# Where the weak-disorder damping formula is good enough

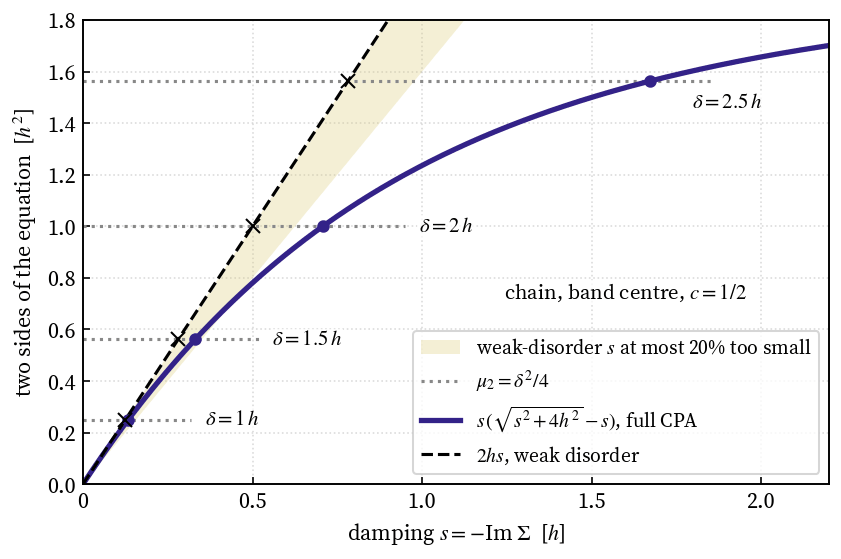

*A chain with nearest-neighbour hopping $h$ carries two kinds of atoms at random, half of each, with site energies $\delta$ apart. The coherent potential approximation (CPA) replaces them by a uniform medium with self-energy $\Sigma$. At the band centre, its damping $s$ is found where a dotted line, at the variance $\mu_2=\delta^2/4$, meets the solid curve.*

**The origin, where the two curves touch.** The dashed line gives the simple formula $s\approx\mu_2/2h=\delta^2/8h$. The full condition can be written

$$s=\frac{\mu_2+s^2}{\sqrt{s^2+4h^2}}.$$

The simple formula drops both $s^2$ terms. The one beside $\mu_2$ matters first: it bends the solid curve away as $2hs-s^2$. The fractional error therefore starts as $s/2h$, linear in the damping itself.

**The dotted line at $\delta=1.5\,h$.** Go from the cross to the dot. This horizontal step is the error in $s$ at fixed disorder, and it always has the same sign: the simple formula underestimates the damping. Here the dot still lies inside the shaded band.

**The lower edge of the band, where the solid curve leaves it.** This is the 20% limit. Read the height of the exit point, take its square root and double it: you get $\delta\approx1.7\,h$. Below that separation, $\delta^2/8h$ is within 20% of the CPA damping.

**The cross and dot at $\delta=2\,h$.** Divide the cross's $s$ by the dot's. Solving the full condition for $s$ predicts this ratio for every dotted line:

$$\frac{s_{\rm weak}}{s_{\rm CPA}}=\sqrt{1-\frac{\delta^2}{8h^2}},$$

which is $1/\sqrt2$ here. The same expression sets the range for any tolerance: for 10%, stop at $\delta\approx1.2\,h$.

**The upper right, where the solid curve flattens.** Its ceiling is $2h^2$, just above the frame. A dotted line at that height, $\delta=2\sqrt2\,h\approx2.8\,h$, would never meet the curve at finite $s$. The CPA density of states at the centre, $1/(\pi\sqrt{s^2+4h^2})$, has then fallen to zero, and the band splits. The dashed line has no ceiling, so the simple formula gives no sign of the split.

**The solid curve as the reference.** The percentages measure agreement with the CPA, which is itself approximate. In an infinite random chain, long stretches of a single species keep states at the centre up to $\delta=4h$, well beyond the CPA splitting. The 1.7 $h$ limit tells you when the simple formula can replace the CPA; it doesn't give the error against the real random chain.